Stress in a tall narrow fin: a wrong boundary condition and its repair

1. Premises and conventions

A fin of a cubic alloy stands on a (001) substrate. Axes: x = [100] along the fin, y = [010] across its width, z = [001] upward.

• Linear elasticity, small strains, uniform composition, no dislocations. Tension is positive. The stiffnesses obey C11 > C12 > 0.
• Strain is measured from the stress-free alloy, of lattice parameter a_f. The substrate is rigid, with lattice parameter a_s. The misfit strain is e = (a_s − a_f)/a_f, negative when the alloy has the larger lattice.
• The fin is infinitely long and coherent with the substrate. Its lattice period along x is then a_s at every height, so εxx = e.
• The top and the sidewalls are bare and carry no traction.
• The height far exceeds the width. We treat the part far above the base and take the strain there as uniform. All fin results refer to this part.

In a uniform state the free faces make all shear stresses vanish. In cube axes the shear strains then vanish too, and C44 drops out. Hooke's law and the energy density are

σxx = C11 εxx + C12 (εyy + εzz)
σyy = C11 εyy + C12 (εxx + εzz)
σzz = C11 εzz + C12 (εxx + εyy)   (1)

u = ½ (σxx εxx + σyy εyy + σzz εzz).   (2)

2. Common starting point

The free top gives σzz = 0. Write t = εyy for the transverse strain, still undetermined. From (1),

εzz = −(C12/C11)(e + t).   (3)

Substitution into (1) and (2) gives

σxx = A e + B t,   σyy = B e + A t,   (4)

u = ½ A (e² + t²) + B e t,   (5)

with A = C11 − C12²/C11 and B = C12 − C12²/C11. Both contain the factor (C11 − C12)/C11, and their ratio is

ν = B/A = C12/(C11 + C12),   0 < ν < ½.

The reference state is a blanket layer, held by the substrate in both in-plane directions. There t = e, so

σ_b = M e,   u_b = M e²,
M = A (1 + ν) = (C11 − C12)(C11 + 2 C12)/C11.   (6)

Wanted: the fractions σxx/σ_b and u/u_b for the fin.

3. A wrong attempt

The following argument is wrong, and so is its answer. Its quantities carry a prime.

(W1) The fin keeps εxx = e, and its top is free, so (3) to (5) apply.

(W2) The fin relaxes fully across its width, so no strain is left in that direction: t′ = 0.

(W3) Then εzz′ = −(C12/C11) e, σxx′ = A e and u′ = ½ A e².

(W4) Division by (6) gives

σxx′/σ_b = 1/(1 + ν) = (C11 + C12)/(C11 + 2 C12),   (wrong)

u′/u_b = ½ (C11 + C12)/(C11 + 2 C12).   (wrong)

4. The symptom

The attempt never evaluated the transverse stress. Put t′ = 0 into (4):

σyy′ = B e = ν σxx′ ≠ 0.

The stress is uniform, so it reaches the sidewalls. Their normals are ±y, so they would have to carry a normal traction of magnitude |B e|. A bare sidewall has nothing to supply it. For e < 0 the primed fin is still compressed across its width and pushes outward.

Two further checks fail.

Symmetry. The directions [010] and [001] are equivalent in a cubic crystal, and both end on free faces. The uniform state must have εyy = εzz. The attempt has εyy′ = 0 but εzz′ ≠ 0.

Energy. The width is free to change, so u must be stationary in t. From (5), du/dt = B e + A t = σyy, which equals B e at t = 0. The primed fin can lower its energy by changing its width.

5. The faulty line

The fault is (W2). Lines (W3) and (W4) follow correctly from it.

A free surface fixes the traction, and the strain adjusts to it. "Fully relaxed across the width" means σyy = 0. Zero transverse strain is a different condition, because C12 couples the directions: a bar compressed along x expands along y beyond its stress-free width.

The attempt solves another problem, that of a fin held at its stress-free width between rigid, frictionless walls. The walls supply σyy′.

6. Mended derivation

Replace (W2) by σyy = 0. From (4),

t = −(B/A) e = −ν e.

From (3), εzz = −(C12/C11)(1 − ν) e. Since 1 − ν = C11/(C11 + C12),

εyy = εzz = −ν e.   (7)

The symmetry is restored, and ν is identified as the Poisson ratio for loading along [100]. The stress is uniaxial. From (4) and (2),

σxx = E e,   u = ½ E e²,
E = A (1 − ν²) = (C11 − C12)(C11 + 2 C12)/(C11 + C12),   (8)

where E is Young's modulus along [100]. Division by (6) gives the result:

σxx/σ_b = 1 − ν = C11/(C11 + C12),   (9)

u/u_b = ½ C11/(C11 + C12).   (10)

The factor ½ counts terms in (2). The blanket layer stores equal energy through x and y, whereas the fin has σyy εyy = 0. That product also vanishes for εyy = 0. The wrong attempt therefore has the same factor ½, and checking this factor cannot expose the slip.

Energy check. Completing the square in (5),

u(t) = ½ E e² + ½ A (t + ν e)².   (11)

Since A > 0, the minimum lies at t = −ν e and equals the energy in (8). The primed state lies above it by ½ A ν² e².

On the way from the blanket state to the free fin, t moves from e through zero to −ν e. The attempt stops at zero, after the fraction 1/(1 + ν) of that change.

7. Size of the error

Comparing (W3) with (7) and (8),

σxx′/σxx − 1 = u′/u − 1 = ν²/(1 − ν²),   (12)

εzz′/εzz − 1 = ν/(1 − ν) = C12/C11.   (13)

Both errors are positive: the attempt overstates the magnitudes. The ratio of (13) to (12) is (1 + ν)/ν, which exceeds 3 for 0 < ν < ½. The vertical strain is thus the more sensitive test.

Take a Si₀.₅Ge₀.₅ fin on Si, represented by a model alloy with the assumed values C11 = 150 GPa, C12 = 55 GPa and e = −0.02. The resulting numbers are the model's. They are ν = 0.268, M = 164.7 GPa, A = 129.8 GPa and E = 120.5 GPa.

Each line lists blanket layer; wrong fin; mended fin.

εyy (%): −2; 0; 0.537
εzz (%): 1.47; 0.733; 0.537
σxx (GPa): −3.29; −2.60; −2.41
σyy (GPa): −3.29; −0.697; 0
u (MJ/m³): 65.9; 26.0; 24.1
σxx/σ_b: 1; 0.788; 0.732
u/u_b: 1; 0.394; 0.366

The slip overstates the longitudinal stress and the energy density by 7.76 %. In stress this is 0.187 GPa of excess compression. It overstates the vertical strain by 36.7 %. It misses a transverse expansion of 0.537 % and puts a compressive stress of 0.697 GPa on faces that carry none.

The stresses σxx and σyy from (4) are plotted against the transverse strain t for the model alloy, with e = −0.02 held fixed. They are equal in the blanket state, t = e, and both become less compressive as the fin widens. The attempt stops at t = 0, short of the zero of σyy; the sidewalls are free of traction only at t = 0.537 %, where σxx = −2.41 GPa.

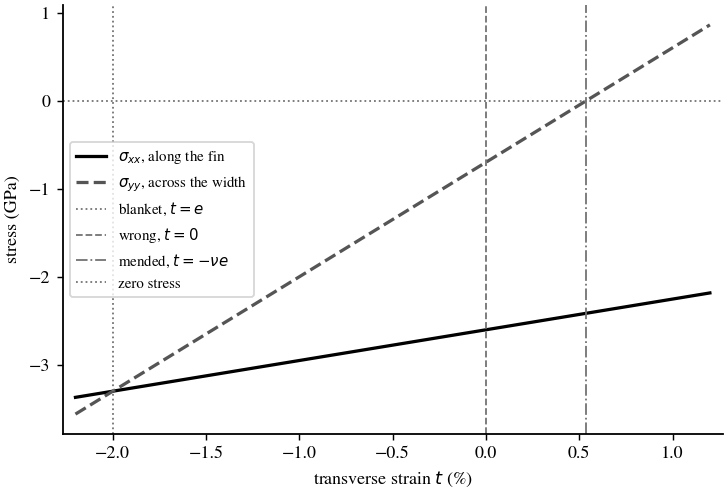

The relative errors (12) and (13) are independent of e and are fixed by the ratio C12/C11. Replacing the assumed stiffnesses by the compiled values for Si (Oses 2018), C11 = 165.64 GPa and C12 = 63.94 GPa, changes them to 8.41 % and 38.6 %. The stress fraction (9) then becomes 0.721, against 0.782 from the wrong attempt.